**Student:** The measured slope of $1/C^2$ gives a doping profile. Why should a Debye length enter?

**Lecturer:** Because the small voltage moves holes, and fixed acceptors stay put. Let us state the premises and see which density the slope reports.

## Premises and conventions

**Lecturer:** Take a MOS capacitor on p-type silicon.

- Depth $x$ starts at the oxide interface and increases into the silicon. Capacitances and charges are per unit area, and $q>0$.
- $N(x)$ is the density of ionised acceptors, with all acceptors ionised. The permittivity $\varepsilon$ is uniform.
- Holes obey Boltzmann statistics and carry no current, so $p\propto e^{-q\psi/kT}$, with $\psi$ the electrostatic potential.
- Electrons are left out: the bias drives the surface into depletion without forming an inversion layer.
- Oxide and interface charges do not change with bias.

Let $p(x)$ be the equilibrium hole density in a reference state where the gate does not disturb the silicon. Poisson's equation there is

$$\psi''=-\frac{q}{\varepsilon}\,(p-N).$$

**Student:** Then $N$ and $p$ are equal wherever the silicon is neutral.

**Lecturer:** Yes, but neutrality must be tested against the curvature of $\psi$. Boltzmann's law gives $\psi=-(kT/q)\ln p+\text{const}$. Inserting this into Poisson's equation,

$$\frac{kT}{q}\frac{d^2\ln p}{dx^2}=\frac{q}{\varepsilon}(p-N),$$

and solving for $N$,

$$\boxed{N(x)=p(x)-\frac{\varepsilon kT}{q^2}\,\frac{d^2\ln p}{dx^2}}$$

This is the Kennedy correction. For a uniform density $N_0$, the prefactor is $N_0L^2$, where $L=\sqrt{\varepsilon kT/(q^2N_0)}$ is the Debye length.

## What the slope measures

**Student:** That relates $p$ to $N$. It does not show that the capacitor measures $p$.

**Lecturer:** Apply a depleting gate bias. Let $\varphi(x)$ be the change of potential from the reference state and $u=q\varphi/kT$. The hole density becomes $p\,e^{-u}$. Subtract the two Poisson equations; the acceptors cancel:

$$\varphi''=\frac{q}{\varepsilon}\,p(x)\left(1-e^{-u}\right).$$

The only material profile left in this equation is $p(x)$.

Let $Q$ be the hole charge removed. Deep in the silicon $\varphi$ and $\varphi'$ vanish, so one integration and one integration by parts give

$$Q=q\int_0^\infty p(1-e^{-u})\,dx=-\varepsilon\varphi'(0),\qquad
\varphi_s=\int_0^\infty x\,\varphi''\,dx=\frac{q}{\varepsilon}\int_0^\infty x\,p(1-e^{-u})\,dx,$$

where $\varphi_s=\varphi(0)$. The semiconductor capacitance is $C=dQ/d\varphi_s$. Define the reported depth as

$$w=\frac{\varepsilon}{C}=\varepsilon\frac{d\varphi_s}{dQ}.$$

By the two integrals, $w$ is the centroid of the hole charge removed by a small increase of bias.

**Student:** I measure the whole stack, including the oxide.

**Lecturer:** The gate voltage changes by $dV_G=dQ/C_{ox}+d\varphi_s$. Hence the measured capacitance $C_m=dQ/dV_G$ obeys $1/C_m=1/C_{ox}+1/C$. Since $C_{ox}$ is fixed, $d(1/C_m)=dw/\varepsilon$, and

$$\frac{d(1/C_m^2)}{dV_G}=\frac{2}{C_m}\,\frac{dw}{\varepsilon}\,\frac{C_m}{dQ}=\frac{2}{\varepsilon}\frac{dw}{dQ}.$$

The reported density is therefore

$$N_{CV}(w)\equiv\frac{2}{q\varepsilon}\left[\frac{d(1/C_m^2)}{dV_G}\right]^{-1}=\frac1q\frac{dQ}{dw}.$$

Now suppose that the hole distribution has a sharp edge: no holes for $x<w$, and the reference density $p(x)$ for $x>w$. Moving the edge by $dw$ removes $dQ=q\,p(w)\,dw$, with its centroid at $w$. Thus $N_{CV}(w)=p(w)$.

## The objection to the sharp edge

**Student:** You keep a correction that contains the Debye length, then cut off the holes abruptly. The edge has a Debye tail too. Its error could be as large as your correction.

**Lecturer:** That needs a calculation. Take a weakly nonuniform reference density, $p=N_0[1+\eta h(\xi)]$, with $\xi=x/L$, and work to first order in $\eta$. With primes now denoting derivatives with respect to the argument,

$$u''=(1+\eta h)(1-e^{-u}),\qquad F\equiv-u'(0)=\frac{Q}{qN_0L},\qquad \frac wL=\frac{du_s}{dF},\qquad \frac{N_{CV}}{N_0}=\frac{dF}{d(w/L)}.$$

Define $G(u)=u+e^{-u}-1$ and

$$\Omega(u_s,\eta)=\int_0^\infty\left[\tfrac12u'^2+(1+\eta h)G(u)\right]d\xi,$$

evaluated on the solution with surface value $u_s$.

**Student:** Why introduce an integral when you need a surface field?

**Lecturer:** Because its derivative is the surface field. Vary $u_s$ and integrate $u'\,\delta u'$ by parts. The interior terms cancel by the differential equation, and the surface term leaves $\partial\Omega/\partial u_s=-u'(0)=F$. If instead $\eta$ varies at fixed $u_s$, the variation of $u$ vanishes at the surface. Only the explicit dependence remains: $\partial\Omega/\partial\eta=\int hG\,d\xi$. To first order we may evaluate this integral on the uniform solution.

For $\eta=0$, multiplying the equation by $u'$ and integrating gives $u'^2/2=G(u)$. In deep depletion drop $e^{-u_s}$. Then

$$F=a,\qquad a=\sqrt{2(u_s-1)},\qquad du_s=a\,da.$$

The uniform equation has no explicit $\xi$, so changing the bias shifts one fixed profile: $u=U(\xi-a)$. Write $g(\zeta)=G(U(\zeta))$. In the depleted region $g(\zeta)=\zeta^2/2$, and in particular $g(-a)=a^2/2$.

Let

$$M(a)=\int_0^\infty h(\xi)\,g(\xi-a)\,d\xi.$$

Since $F=\partial\Omega/\partial u_s$, the first-order results are

$$F=a+\eta\frac{M'}{a},\qquad
\frac wL=\frac{a}{dF/da}=a-\eta\left(M''-\frac{M'}a\right).$$

Differentiate both and divide. The terms containing $(M'/a)'$ cancel:

$$\frac{N_{CV}}{N_0}=\frac{1+\eta(M'/a)'}{1-\eta M'''+\eta(M'/a)'}=1+\eta M'''(a).$$

**Student:** I still see an integral over the tail.

**Lecturer:** Put $\xi=\zeta+a$ and differentiate, including the lower limit $-a$:

- For $h=1$: $M'=g(-a)=a^2/2$, so $M'''=1$.
- For $h=\xi$: $M'=\int_{-a}^{\infty}g\,d\zeta$ and $M''=a^2/2$, so $M'''=a$.
- For $h=\xi^2$: $M'=2\int_{-a}^{\infty}(\zeta+a)g\,d\zeta$ and $M''=2\int_{-a}^{\infty}g\,d\zeta$, so $M'''=2g(-a)=a^2$.

By linearity, $M'''(a)=h(a)$ for every quadratic $h$. Replacing $a$ by $w/L$ in $h$ changes the result at second order in $\eta$. Therefore

$$N_{CV}(w)=p(w)$$

to first order in $\eta$ for a quadratic variation, with the Debye tail included.

**Student:** And the acceptor density differs at that same order?

**Lecturer:** Yes. The Kennedy relation gives $N/N_0=1+\eta(h-h'')$ to first order. The term $h''$ separates $N$ from $p$, while the tail does not separate $N_{CV}$ from $p$. The reading follows the holes.

## An abrupt step

**Student:** An epitaxial step is neither weak nor quadratic.

**Lecturer:** Then solve the step separately. Let the layer have acceptor density $N_1$ and the substrate $N_2=rN_1$, with $r>1$. Let $L_1$ and $L_2$ be their Debye lengths, and let $y=\ln(p/N_1)$. In the layer, with lengths in units of $L_1$, the Kennedy relation reads $y''=e^y-1$. Multiplying by $y'$ and integrating,

$$\tfrac12y'^2=e^y-y-1+c.$$

For the reference state the layer is taken thick enough that $y$ and $y'$ vanish in its interior, so $c=0$.

In the substrate use $v=\ln(p/N_2)=y-\ln r$. Deep inside, $v$ and $v'$ vanish. Since $L_1^2/L_2^2=r$, the same integration gives

$$\tfrac12y'^2=r(e^v-v-1).$$

**Student:** Which quantities match at the step?

**Lecturer:** The potential is continuous, hence so is $p$. The field is continuous because $\varepsilon$ is uniform and there is no sheet charge, hence so is $y'$. The exponential terms cancel because $re^v=e^y$. The value at the step is

$$y_0=\frac{r\ln r-r+1-c}{r-1}.$$

For $c=0$, a hole density $p=N_1e^y$ occurs in the layer at distance

$$s(y)=\int_y^{y_0}\frac{dt}{\sqrt{2(e^t-t-1)}}$$

from the step, measured in $L_1$. The scale of the spill-over into the layer is thus the Debye length of the lightly doped side.

**Student:** That gives $p$. For such a step you have not shown that the capacitor returns it.

**Lecturer:** Keep the tail and calculate the capacitance. Under bias $c>0$. Let the layer thickness be $DL_1$, and let $F=y'$ now be the scaled field at the oxide interface. With $e^{y_s}$ dropped at the depleted surface, $F^2/2=c-1-y_s$.

Choose a number $m$ large enough to drop $e^{-m}$, with $y_s<-m$. The part of the layer between $y_s$ and $-m$ then has thickness $F-\sqrt{2(c-1+m)}$. Adding the remaining part gives

$$D=F+S(c),\qquad S(c)=\int_{-m}^{y_0(c)}\frac{dt}{\sqrt{2(e^t-t-1+c)}}-\sqrt{2(c-1+m)}.$$

The scaled surface potential changes by $-dy_s=F\,dF-dc$. Since $D$ is fixed, $dF=-S'dc$. Hence

$$\frac w{L_1}=\frac{-dy_s}{dF}=F+\frac1{S'}.$$

The reported point lies at distance

$$s_{CV}=D-\frac w{L_1}=S-\frac1{S'}$$

from the step. Differentiating $w$ once more,

$$\frac{N_{CV}}{N_1}=\frac{dF}{d(w/L_1)}=\frac{1}{1+S''/S'^3}.$$

Each value of $c$ represents one bias. The layer thickness has dropped out of both results.

## Numbers for a p on p+ layer

**Student:** Put in a thousandfold step.

**Lecturer:** Take 10¹⁵ cm⁻³ in the layer, 10¹⁸ cm⁻³ in the substrate, and 300 K. The compiled static dielectric constant of silicon is 11.7 (Ioffe Institute). The Debye lengths are 129 nm in the layer and 4.09 nm in the substrate.

At the step, $p$ is 0.370 of the substrate doping. On the layer side, $p$ comes within one tenth of $N_1$ at 3.23 $L_1$, or 418 nm, from the step. On the substrate side, it comes within one tenth of $N_2$ after 9.78 nm. The smear lies mainly in the lightly doped layer and extends over a few of its Debye lengths.

For three biases, evaluate $S$ and its derivatives numerically. At each reported depth, invert $s(y)$ to find the reference hole density:

| $c$ | distance from step (nm) | $N_{CV}$ (cm⁻³) | $p$ (cm⁻³) | $N$ (cm⁻³) |
|---|---:|---:|---:|---:|
| 10 | 53.2 | 9.94 × 10¹⁵ | 9.92 × 10¹⁵ | 10¹⁵ |
| 1 | 194 | 1.88 × 10¹⁵ | 1.79 × 10¹⁵ | 10¹⁵ |
| 1/10 | 450 | 1.10 × 10¹⁵ | 1.08 × 10¹⁵ | 10¹⁵ |

**Student:** So the first row reports several times the actual doping, although the point is still inside the uniform layer.

**Lecturer:** Yes. At all three points the reading agrees with $p$ to within one tenth. Now apply the Kennedy correction to $p$ in the middle row. The curvature term is 7.9 × 10¹⁴ cm⁻³. Subtracting it from $p$ gives 1.0 × 10¹⁵ cm⁻³, the acceptor density of the layer.

Density is plotted against distance from the step into the layer, with $N_1$ = 10¹⁵ cm⁻³, $N_2$ = 10¹⁸ cm⁻³ and $T$ = 300 K held fixed; the points are the three readings of the table. They lie close to the curve of the reference hole density $p$, which climbs far above the flat acceptor density $N$ towards the step.

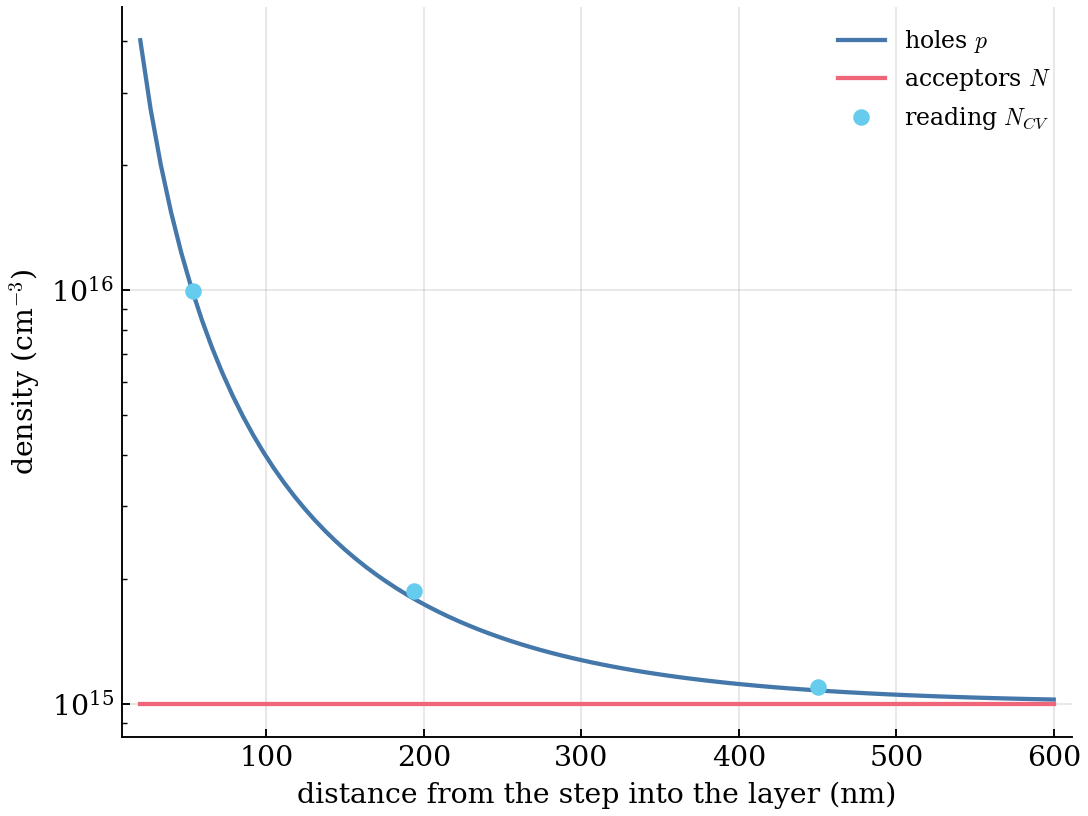

**Student:** If I insert $N_{CV}$ instead of $p$, I do not recover the doping perfectly.

**Lecturer:** Correct: the Kennedy relation requires $p$, and the table shows that $N_{CV}$ differs from it. Under the stated premises, the correction removes the difference between holes and acceptors; it does not remove the difference between the reading and the holes.